## π levels of AB$_n$ and the response of molecular shape

How do the π levels and the shape of a molecule AB$_n$ respond when the central atom, a coupling or the electron count is changed? We use a Hückel model with orthonormal orbitals and no coupling between the ligands B. Bond lengths stay fixed on bending, and the total energy $U$ is the sum of the occupied orbital energies. All numbers below belong to this model.

### The star

A p orbital of energy $\alpha_A$ on the central atom couples with the same element $\beta$ to $n$ parallel ligand p orbitals of energy $\alpha_B$. We take $\Delta=\alpha_A-\alpha_B>0$. The normalised sum of the ligand orbitals couples to A with strength $\sqrt n\,\beta$. The $n-1$ combinations orthogonal to it are uncoupled and stay at $\alpha_B$ as nonbonding levels. The remaining two levels obey $(E-\alpha_A)(E-\alpha_B)=\lambda$ with $\lambda=n\beta^2$, so

$$E_\pm=\frac{\alpha_A+\alpha_B}{2}\pm R,\qquad R=\sqrt{\frac{\Delta^2}{4}+\lambda}. \tag{1}$$

The weight of A is $w=\tfrac12(1+\Delta/2R)$ in the antibonding level $E_+$ and $1-w$ in the bonding level $E_-$. Since $w>1/2$, the antibonding level is A-centred. With all other levels filled, the star places $q=2(1-w)$ electrons on A. Differentiation at fixed $\alpha_B$ gives

$$dE_+=w\,d\alpha_A+\frac{d\lambda}{2R},\qquad dq=\frac{\Delta\,d\lambda-2\lambda\,d\alpha_A}{4R^3}. \tag{2}$$

### Three changes to the star

The reference is a model of linear CO$_2$, with $n=2$ and assumed values $\Delta$ = 3 eV and $|\beta|$ = 3 eV. Then $E_+$ lies 6 eV above the nonbonding level, $w$ = 0.667 and $q$ = 0.667.

**Lower the central level.** For nitrogen as the central atom we assume $\Delta$ = 2 eV, with the same $\alpha_B$ and couplings. The level $E_+$ follows $\alpha_A$ with weight $w$, so it should fall by more than half the shift. The parent levels approach each other, the bonding orbital is shared more evenly, and $q$ should rise.

**Weaken the coupling.** Reduce $|\beta|$ by 10 %, so that $d\lambda=2\lambda\,d|\beta|/|\beta|$ is negative. The levels repel less: $E_+$ should fall, and the bonding orbital should retreat to the ligands, lowering $q$.

**Add a third ligand.** In planar AB$_3$, $\lambda$ is larger by $\beta^2$. This acts as a stronger coupling and should raise both $E_+$ and $q$.

The table compares the first-order predictions of Eq. (2) with the changes calculated from Eq. (1).

| Change | Shift of $E_+$, predicted (eV) | Calculated (eV) | Change of $q$, predicted | Calculated |
|---|---|---|---|---|
| Lower $\alpha_A$ | −0.667 | −0.641 | 0.099 | 0.104 |
| Weaker $\beta$ | −0.400 | −0.398 | -0.030 | -0.032 |
| Third ligand | 1 | 0.908 | 0.074 | 0.056 |

### The counts 16 and 24

To treat shape, give A one s and three p orbitals, all assumed to lie at $\alpha_A$. Each ligand has three p orbitals at $\alpha_B$ and an uncoupled, filled s orbital. The ligand p orbital along a bond couples to the s orbital of A with $\beta_s$, and to the p orbital of A along that bond with $\beta_\sigma$. Parallel p orbitals across the bond couple with $\beta$. We assume $0<|\beta|<|\beta_s|<|\beta_\sigma|$.

Collect the couplings in a $4\times3n$ matrix $V$. A normalised eigenvector $c$ of $M=VV^{\mathsf T}$ with eigenvalue $\lambda>0$ couples to the single ligand combination $V^{\mathsf T}c/\sqrt\lambda$, with strength $\sqrt\lambda$. Equation (1) therefore holds for each such eigenvalue. For unit bond vectors $\mathbf u_j$,

$$M_{ss}=n\beta_s^2,\qquad M_{ps}=\beta_s\beta_\sigma\sum_j\mathbf u_j,\qquad M_{pp}=n\beta^2\,\mathbf 1+(\beta_\sigma^2-\beta^2)\sum_j\mathbf u_j\mathbf u_j^{\mathsf T}.$$

Four positive eigenvalues give four bonding, four antibonding and $3n-4$ nonbonding levels. With the $n$ ligand s orbitals, $4n$ levels are not antibonding. Filling them takes $8n$ electrons: **16 for AB$_2$ and 24 for AB$_3$**.

### The level that falls on bending

Start from linear AB$_2$ along $x$, or trigonal planar AB$_3$ in the $xy$ plane, and tilt each bond towards $z$ by an angle $\delta$, with $0\le\delta<90^\circ$. The bond angle of AB$_2$ is $\theta=180^\circ-2\delta$. The $(s,p_z)$ block of $M$ is

$$n\begin{pmatrix}\beta_s^2&\beta_s\beta_\sigma\sin\delta\\ \beta_s\beta_\sigma\sin\delta&\beta_\sigma^2\sin^2\delta+\beta^2\cos^2\delta\end{pmatrix}. \tag{3}$$

Call its eigenvalues $\lambda_a<\lambda_s$. At $\delta=0$, $\lambda_a=n\beta^2$ is the π star of $p_z$. The orbital $p_x$ in AB$_2$, and both $p_x$ and $p_y$ in AB$_3$, have

$$\lambda_t=n\beta^2+\frac{n}{n-1}(\beta_\sigma^2-\beta^2)\cos^2\delta .$$

In AB$_2$, $p_y$ forms a second π star with $\lambda_y=2\beta^2$, independent of $\delta$.

On bending, the trace of block (3) grows while its determinant, $n^2\beta_s^2\beta^2\cos^2\delta$, shrinks. Hence $\lambda_s$ rises and $\lambda_a$, the determinant divided by $\lambda_s$, falls. **The A-centred antibonding level $a$ falls on bending.** The cause is s–p mixing, for the diagonal element of $p_z$ by itself rises.

Let $R_k$ be $R$ evaluated with $\lambda_k$. To order $\delta^2$ the antibonding levels $a$, $s$ and $t$ shift by $-\kappa_a\delta^2$, $+\kappa_s\delta^2$ and $-\kappa_t\delta^2$. Expanding the eigenvalues and using $dE_+=d\lambda/2R$ gives

$$\kappa_a=\frac{n\beta^2}{2R_a}\left(1+\frac{\beta_\sigma^2}{\beta_s^2-\beta^2}\right),\quad \kappa_s=\frac{n\beta_s^2\beta_\sigma^2}{2R_s(\beta_s^2-\beta^2)},\quad \kappa_t=\frac{n(\beta_\sigma^2-\beta^2)}{2(n-1)R_t},$$

with each $R_k$ taken at $\delta=0$.

Each bonding level moves oppositely to its antibonding partner. If antibonding orbital $k$ holds $f_k$ electrons, then

$$U=\text{const}-\sum_k(2-f_k)R_k=U(0)+C\delta^2+O(\delta^4), \tag{4}$$

$$C=(2-f_a)\kappa_a-(2-f_s)\kappa_s+(n-1)(2-f_t)\kappa_t .$$

The linear or planar form is stable against a small tilt if $C>0$ and unstable if $C<0$.

### Changing the electron count

In slightly bent AB$_2$ the antibonding levels fill in the order $a,y,s,t$. Electrons 17 and 18 should each lower $C$ by $\kappa_a$. Electrons 19 and 20 should leave it unchanged, and electrons 21 and 22 should each raise it by $\kappa_s$. In AB$_3$, electrons 25 and 26 enter $a$ and should favour a pyramid.

With assumed values $|\beta_s|$ = 5 eV and $|\beta_\sigma|$ = 6 eV, and the reference $\Delta$ and $\beta$, we find $\kappa_a$ = 6.50 and $\kappa_s$ = 7.78 eV/rad² for AB$_2$. For AB$_3$, $\kappa_a$ = 8.11 eV/rad².

| Molecule | Valence electrons | $C$ (eV/rad²) | Shape favoured at small tilt |
|---|---|---|---|
| AB$_2$ | 16 | 3.70 | linear |
| AB$_2$ | 17 | −2.80 | bent |
| AB$_2$ | 18–20 | −9.30 | bent |
| AB$_2$ | 21 | −1.51 | bent |
| AB$_2$ | 22 | 6.27 | linear |
| AB$_3$ | 24 | 6.72 | planar |
| AB$_3$ | 25 | −1.39 | pyramidal |
| AB$_3$ | 26 | −9.50 | pyramidal |

Two of these signs follow from the ordering of the couplings. For 22 electrons, $C=2\kappa_t>0$. For 18–20 electrons, $C=2(\kappa_t-\kappa_s)<0$, because $R_s<R_t$ at $\delta=0$ gives $\kappa_s>\beta_\sigma^2/R_s>\kappa_t$. The other signs are results for the assumed values.

### From CO₂ to CO₂⁻ and NO₂⁻

**Add one electron.** The CO$_2$ model has 16 electrons and CO$_2^-$ has 17. Since $\kappa_a$ exceeds the 16-electron value of $C$, the anion should bend. Minimising the full sum in Eq. (4) gives $\theta$ = 138°, at 0.15 eV below the linear form. Level $a$ has fallen by 0.64 eV, and its weight on A has grown from 0.667 to 0.694.

**Add a second electron.** This adds $R_a(\delta)$ and a constant to $U$. The slope of $R_a$ is negative at the 17-electron minimum, so the angle should close further. The calculation gives $\theta$ = 99.6°, at 1.30 eV below the linear form.

**Replace carbon by nitrogen at 18 electrons.** This gives the NO$_2^-$ model. Now $U=\text{const}-2(R_s+R_t)$. With primes denoting $d/d\delta$, the bending torque $F=\lambda_s'/R_s$ balances the restoring torque $-\lambda_t'/R_t$ at the minimum. Lowering $\Delta$ by $|d\Delta|$ increases each torque by the fraction $\Delta|d\Delta|/4R_k^2$.

At the bent minimum $R_t$ = 7.19 eV is smaller than $R_s$ = 9.30 eV. The restoring torque therefore gains more, and the angle should open by

$$d\theta=\frac{F\,\Delta\,|d\Delta|}{2U''}\left(\frac1{R_t^2}-\frac1{R_s^2}\right).$$

This first-order prediction is 0.51°. A new minimisation gives an opening of 0.43°, to $\theta$ = 100.0°. In the model, the step from CO$_2^-$ to NO$_2^-$ is thus dominated by the added electron, which closes the angle by 38.9°, more than ten times the opening caused by the change of central atom.

How much does the whole bending curve depend on the electron count, and how much on the central atom? The plot shows $U-U(0)$ from the full sum in Eq. (4) against $\theta$, with the couplings held fixed and $\Delta$ = 3 eV for carbon or 2 eV for nitrogen. Going from 16 to 17 to 18 electrons moves the minimum from the linear form to a shallow well at 138° and then to a deep one at 99.6°, whereas the two 18-electron curves nearly coincide.

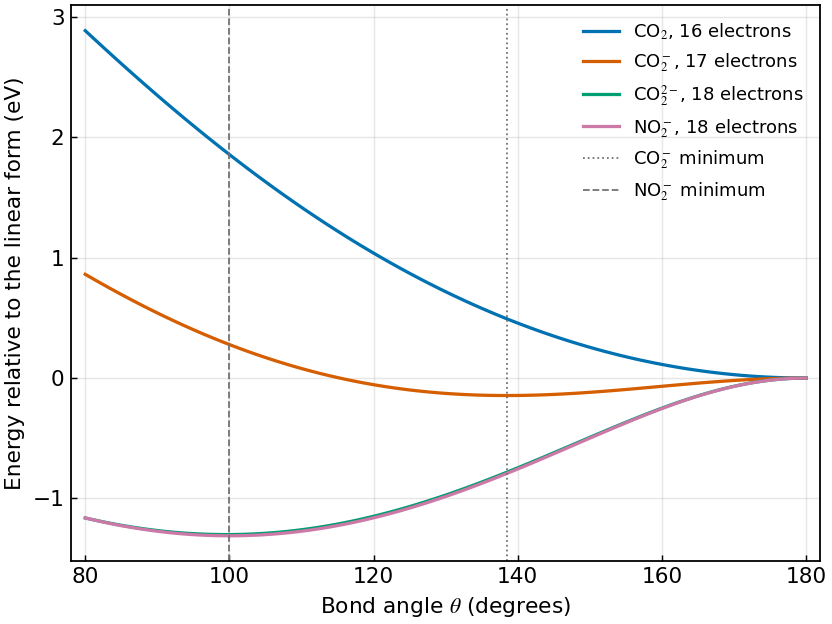

